# The Wigner–Kirkwood correction from path fluctuations

In the imaginary-time path integral, a particle in thermal equilibrium is represented by closed paths that shrink to points in the classical limit. We expand in the size of these paths to find the first quantum correction to the free energy and to the kinetic energy. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

The system has $d$ Cartesian coordinates $x=(x_1,\dots,x_d)$, each with mass $m$. For $N$ particles in three dimensions, $d=3N$. The operators $\nabla$ and $\nabla^2$ act on all $d$ coordinates. The Hamiltonian is

$$\hat H=\hat K+V(\hat x),\qquad \hat K=\frac{\hat p^{\,2}}{2m}.$$

We adopt four premises.

1. The system is in canonical equilibrium at $\beta=1/k_BT$, with $Z=\mathrm{Tr}\,e^{-\beta\hat H}$ and $F=-\beta^{-1}\ln Z$.
2. The particles are distinguishable, so the trace contains no exchange terms.
3. The potential is smooth and independent of $m$, $T$ and $\hbar$. It confines, in the sense that $V\ge c_1|x|^2-c_2$ for constants $c_1>0$ and $c_2$. Each of its derivatives is bounded by a polynomial in $|x|$.
4. We expand in powers of $\hbar$ at fixed $m$, $\beta$ and $V$.

The classical partition function and classical averages are defined by

$$Z_{\rm cl}=\left(\frac{m}{2\pi\beta\hbar^2}\right)^{d/2}Q,\qquad Q=\int d^dx\,e^{-\beta V},\qquad \langle f\rangle_{\rm cl}=\frac1Q\int d^dx\,f\,e^{-\beta V},$$

and $F_{\rm cl}=-\beta^{-1}\ln Z_{\rm cl}$.

## 2. The size of a closed path

The trace is $Z=\int d^dx\,\rho(x,x)$, with $\rho(x,x)=\langle x|e^{-\beta\hat H}|x\rangle$. For a continuous potential bounded below, the Feynman–Kac formula writes this element as a sum over paths $X(\tau)$ that start and end at $x$:

$$\rho(x,x)=\int\mathcal DX\,\exp\left\{-\frac1\hbar\int_0^{\beta\hbar}\left[\frac m2\left|\frac{dX}{d\tau}\right|^2+V(X)\right]d\tau\right\}.$$

Introduce a dimensionless time $s$ and a dimensionless excursion $\eta$ from the end point:

$$\tau=\beta\hbar s,\qquad X=x+\lambda\,\eta(s),\qquad \eta(0)=\eta(1)=0.$$

> **Predict.** Which length $\lambda$ removes every parameter from the kinetic part of the exponent?

After the substitution, the kinetic part is $-(m\lambda^2/2\beta\hbar^2)\int_0^1|\eta'|^2ds$, where the prime means $d/ds$. It becomes $-\frac12\int_0^1|\eta'|^2ds$ if

$$\lambda=\hbar\sqrt{\beta/m}.\tag{1}$$

Let $\mathbb E$ denote the normalised average over $\eta$ with this Gaussian weight, which defines a Brownian bridge. The normalising factor is fixed by the free particle, whose diagonal element is

$$\int\frac{d^dp}{(2\pi\hbar)^d}\,e^{-\beta p^2/2m}=(2\pi\lambda^2)^{-d/2}.$$

Hence

$$\rho(x,x)=(2\pi\lambda^2)^{-d/2}\;\mathbb E\left[\exp\left(-\beta\int_0^1V(x+\lambda\eta)\,ds\right)\right].\tag{2}$$

Setting $\lambda=0$ inside the average and integrating over $x$ gives $Z_{\rm cl}$. Since the weight of $\eta$ contains no parameter, the expansion in $\hbar$ is a Taylor expansion of the average in $\lambda$.

## 3. Two moments of the fluctuations

A sine series builds in the boundary conditions:

$$\eta_i(s)=\sum_{n=1}^\infty\xi_{in}\,\frac{\sqrt2\,\sin n\pi s}{n\pi}.$$

The derivative $\eta_i'$ is a series in the functions $\sqrt2\cos n\pi s$, which are orthonormal on $[0,1]$. Therefore $\frac12\int_0^1|\eta'|^2ds=\frac12\sum_{i,n}\xi_{in}^2$. The weight factorises, and the coefficients are independent Gaussian variables:

$$\mathbb E[\xi_{in}]=0,\qquad \mathbb E[\xi_{in}\xi_{jk}]=\delta_{ij}\delta_{nk}.$$

Write $\bar\eta_i=\int_0^1\eta_i\,ds$ for the mean excursion of one path.

> **Predict.** Which is larger on average, the mean square $\int_0^1\eta_i^2\,ds$ or the squared mean $\bar\eta_i^{\,2}$? Which modes contribute to each?

The functions $\sqrt2\sin n\pi s$ are orthonormal too, so every mode contributes to the mean square:

$$\mathbb E\left[\int_0^1\eta_i\eta_j\,ds\right]=\delta_{ij}\sum_{n=1}^\infty\frac1{n^2\pi^2}=\frac{\delta_{ij}}6.\tag{3}$$

The integral $\int_0^1\sin n\pi s\,ds$ is $2/n\pi$ for odd $n$ and zero for even $n$. Thus $\bar\eta_i=\sum_{n\ \rm odd}2\sqrt2\,\xi_{in}/(n\pi)^2$, and

$$\mathbb E[\bar\eta_i\bar\eta_j]=\delta_{ij}\,\frac8{\pi^4}\sum_{n\ \rm odd}\frac1{n^4}=\frac{\delta_{ij}}{12}.\tag{4}$$

We have used Euler's sums $\sum_n n^{-2}=\pi^2/6$ and $\sum_{n\ \rm odd}n^{-4}=\pi^4/96$. On average, the mean square is twice the squared mean.

## 4. Expansion about the end point

Taylor's theorem, with all derivatives evaluated at $x$, gives

$$\int_0^1V(x+\lambda\eta)\,ds=V+\lambda\,\bar\eta\cdot\nabla V+\frac{\lambda^2}2\sum_{i,j}\partial_i\partial_jV\int_0^1\eta_i\eta_j\,ds+O(\lambda^3).$$

> **Predict.** The term linear in $\lambda$ has zero average. May we drop it before exponentiating?

No: its square contributes at order $\lambda^2$. Using $e^{-z}=1-z+z^2/2+\dots$, we find that the exponential in (2) equals

$$e^{-\beta V}\left[1-\beta\lambda\,\bar\eta\cdot\nabla V-\frac{\beta\lambda^2}2\sum_{i,j}\partial_i\partial_jV\int_0^1\eta_i\eta_j\,ds+\frac{\beta^2\lambda^2}2(\bar\eta\cdot\nabla V)^2+O(\lambda^3)\right].$$

The weight is unchanged under $\eta\to-\eta$, so odd powers of $\lambda$ average to zero. Equation (3) turns the curvature term into a Laplacian, and (4) turns the last term into a squared gradient:

$$\rho(x,x)=\frac{e^{-\beta V}}{(2\pi\lambda^2)^{d/2}}\left[1-\frac{\beta\lambda^2}{12}\nabla^2V+\frac{\beta^2\lambda^2}{24}|\nabla V|^2+O(\lambda^4)\right].\tag{5}$$

Premise 3 justifies averaging and integrating this series term by term. Because a mean square is at least the squared mean,

$$\int_0^1V(x+\lambda\eta)\,ds\ge c_1|x+\lambda\bar\eta|^2-c_2.$$

Let $M=\max_s|\eta(s)|$ and restrict $|\lambda|\le\lambda_0$. Each $\lambda$-derivative of the exponential in (2) is then bounded by a polynomial in $|x|$ and $M$, times a factor that decays as a Gaussian once $|x|$ exceeds $\lambda_0M$. The $x$-integral of this bound grows at most polynomially in $M$, and the maximum of a Brownian bridge has finite moments of all orders. By dominated convergence, $Z/Z_{\rm cl}$ is a smooth function of $\lambda$. It is also even, so the remainder after integration is $O(\lambda^4)$.

## 5. The free energy

Integrating (5) over $x$ gives

$$\frac Z{Z_{\rm cl}}=1-\frac{\beta\lambda^2}{12}\langle\nabla^2V\rangle_{\rm cl}+\frac{\beta^2\lambda^2}{24}\langle|\nabla V|^2\rangle_{\rm cl}+O(\lambda^4).$$

> **Predict.** The two corrections have opposite signs. Which one wins? Try relating them by an integration by parts.

The product rule gives

$$\nabla\cdot\left(e^{-\beta V}\nabla V\right)=e^{-\beta V}\left(\nabla^2V-\beta|\nabla V|^2\right).$$

By the divergence theorem, the left side integrates to a surface term at infinity, which vanishes by premise 3. Therefore

$$\langle\nabla^2V\rangle_{\rm cl}=\beta\,\langle|\nabla V|^2\rangle_{\rm cl}.\tag{6}$$

The curvature term is thus twice as large as the gradient term, and the coefficients combine as $-\frac1{12}+\frac1{24}=-\frac1{24}$. Inserting (1),

$$Z=Z_{\rm cl}\left[1-\frac{\hbar^2\beta^3}{24m}\langle|\nabla V|^2\rangle_{\rm cl}+O(\hbar^4)\right].$$

Taking the logarithm with $\ln(1-z)=-z+O(z^2)$ yields the **Wigner–Kirkwood correction**:

$$\boxed{F-F_{\rm cl}=\Delta+O(\hbar^4),\qquad \Delta=\frac{\hbar^2\beta^2}{24m}\langle|\nabla V|^2\rangle_{\rm cl}=\frac{\hbar^2\beta}{24m}\langle\nabla^2V\rangle_{\rm cl}.}\tag{7}$$

The first form shows that $\Delta>0$, since a confining potential is not constant.

The second form has a geometric meaning. By (3) and (4), the mean square spread of a path about its own centre is $\sigma^2=\lambda^2(\frac16-\frac1{12})=\lambda^2/12$ per coordinate. Then $\Delta=\frac12\sigma^2\langle\nabla^2V\rangle_{\rm cl}$, which is the second-order rise of the mean potential when each coordinate is smeared with variance $\sigma^2$.

## 6. The kinetic energy

> **Predict.** Which parameter of $\hat H$ can be varied to extract $\langle\hat K\rangle$ from $F$? Will the excess over equipartition be $\Delta/2$, $\Delta$ or $2\Delta$?

Vary the mass, for which $\partial\hat H/\partial m=-\hat K/m$. The cyclic property of the trace gives $\partial Z/\partial m=-\beta\,\mathrm{Tr}(e^{-\beta\hat H}\,\partial\hat H/\partial m)$. The quantum thermal average of the kinetic energy is therefore

$$\langle\hat K\rangle=-m\left(\frac{\partial F}{\partial m}\right)_\beta.$$

The mass enters $F_{\rm cl}$ through the term $-(d/2\beta)\ln m$, which contributes $d/2\beta$. The averages $\langle\cdots\rangle_{\rm cl}$ in (7) do not contain $m$, so $\Delta\propto1/m$ and $-m\,\partial\Delta/\partial m=\Delta$. On the smooth remainder, $-m\,\partial/\partial m$ acts as $(\lambda/2)\,\partial/\partial\lambda$, which preserves its order. Hence

$$\boxed{\langle\hat K\rangle=\frac d2k_BT+\Delta+O(\hbar^4).}\tag{8}$$

Under premises 1–4, the kinetic energy and the free energy exceed their classical values by the same amount at order $\hbar^2$.

## 7. A check with the oscillator

> **Predict.** For $d=1$ and $V=\frac12m\omega^2x^2$, express $\beta\Delta$ through $u=\beta\hbar\omega$.

Here $\nabla^2V=m\omega^2$, so (7) gives $\beta\Delta=u^2/24$. Independently, summing the Boltzmann factors of the levels $\hbar\omega(n+\frac12)$ gives $Z=1/[2\sinh(u/2)]$, while $Z_{\rm cl}=1/u$. Thus

$$\beta(F-F_{\rm cl})=\ln\frac{\sinh(u/2)}{u/2}=\frac{u^2}{24}+O(u^4).$$

At fixed potential, $u\propto m^{-1/2}$, so $-m\,\partial/\partial m=(u/2)\,\partial/\partial u$ and

$$\beta\langle\hat K\rangle=\frac u4\coth\frac u2=\frac12+\frac{u^2}{24}+O(u^4).$$

Both results agree with (7) and (8). The expansion parameter is $\hbar\omega/k_BT$, so for the oscillator the series in $\hbar$ is a high-temperature series.

As $u$ grows from zero, the oscillator's exact excesses of free energy and kinetic energy, plotted in units of $k_BT$, at first both follow the Wigner–Kirkwood term $u^2/24$. At $u=1$ this term overestimates the first by only 0.83% and the second by 1.7%. At lower temperatures the exact curves fall further below it and separate, with the kinetic excess the smaller, so the equality of the two excesses does not extend beyond order $\hbar^2$.

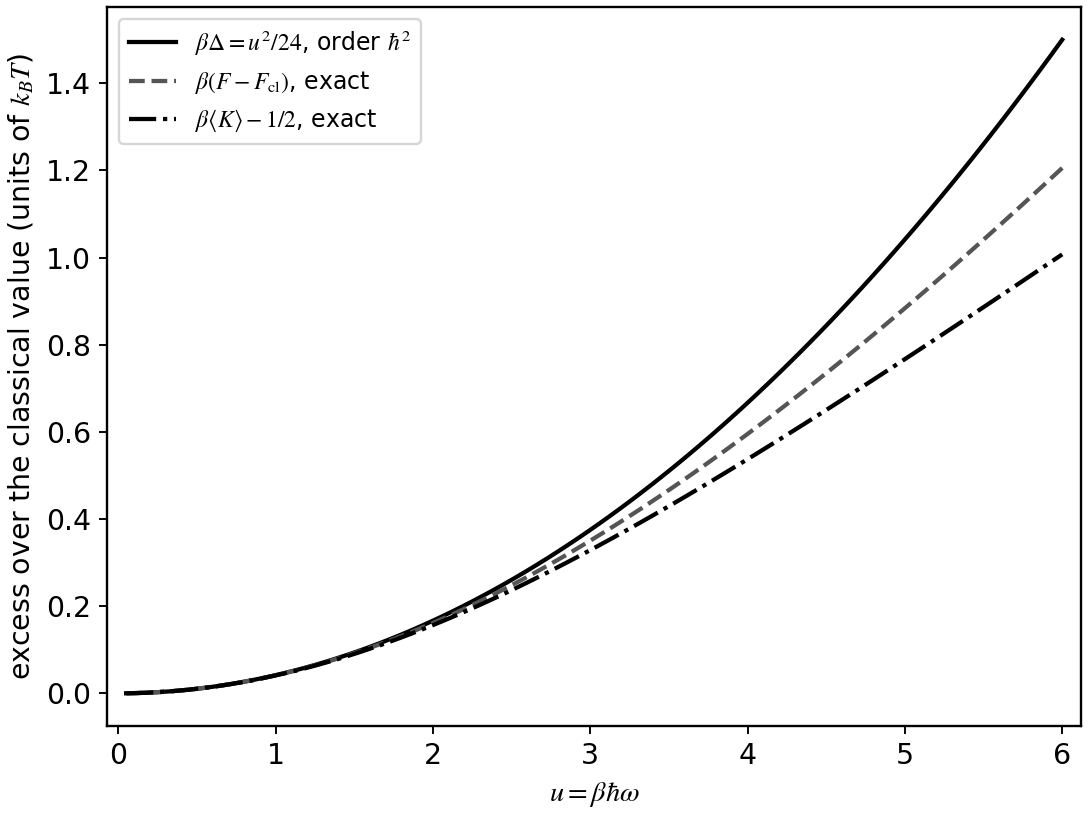

## 8. Illustration: a cage model of liquid nitrogen

Represent one molecule of liquid N₂ at $T$ = 77 K by a point of mass $m$ = 28 amu, without rotation or internal vibration. Replace its neighbours by a fixed cage,

$$V=\sum_{i=1}^3\left(\tfrac12\kappa x_i^2+gx_i^4\right),$$

with the assumed parameters $\kappa$ = 50 meV/Å² and $g$ = 200 meV/Å⁴. This potential satisfies premise 3. The numbers that follow belong to this model and are not measured properties of the liquid.

The thermal energy is $k_BT$ = 6.64 meV. Equation (1) gives $\lambda$ = 0.150 Å, so the spread of a path about its centre is $\sigma$ = 0.0433 Å.

> **Predict.** Does the quartic term raise or lower $\Delta$ compared with the harmonic cage $g=0$?

It raises it, because $\nabla^2V=\sum_i(\kappa+12gx_i^2)$ gains a positive term. To evaluate the average, set $x_i=\ell q$ on each axis, with $\ell=\sqrt{k_BT/\kappa}$ = 0.364 Å. The Boltzmann exponent per axis becomes $w(q)=q^2/2+\gamma q^4$, where $\gamma=gk_BT/\kappa^2$ = 0.531. Then

$$\langle\nabla^2V\rangle_{\rm cl}=3\kappa\left(1+12\gamma\langle q^2\rangle_{\rm cl}\right),\qquad \langle q^2\rangle_{\rm cl}=\frac{\int q^2e^{-w}\,dq}{\int e^{-w}\,dq}.$$

Numerical integration gives $\langle q^2\rangle_{\rm cl}$ = 0.358 and $\langle\nabla^2V\rangle_{\rm cl}$ = 492 meV/Å². By (7), $\Delta$ = 0.461 meV per molecule, which is 3.28 times the value for the harmonic cage.

We can test this without expanding in $\hbar$. The cage separates into three identical one-dimensional problems, each with

$$\beta\hat H_1=-\frac\varepsilon2\frac{d^2}{dq^2}+w(q),$$

where $\varepsilon=\lambda^2/\ell^2$ = 0.170. Diagonalising this operator on a grid and summing the Boltzmann factors of its levels gives $F$. A central difference in $\ln m$ then gives $\langle\hat K\rangle$.

| Excess per molecule | Order $\hbar^2$ (meV) | Diagonalisation (meV) |
|---|---|---|
| $F-F_{\rm cl}$ | 0.461 | 0.460 |
| $\langle\hat K\rangle-\frac32k_BT$ | 0.461 | 0.460 |

In both rows the two methods agree to within 1%. By (8), path fluctuations raise the translational kinetic energy of the model molecule from the classical 9.95 meV to 10.4 meV, an increase of 4.6%.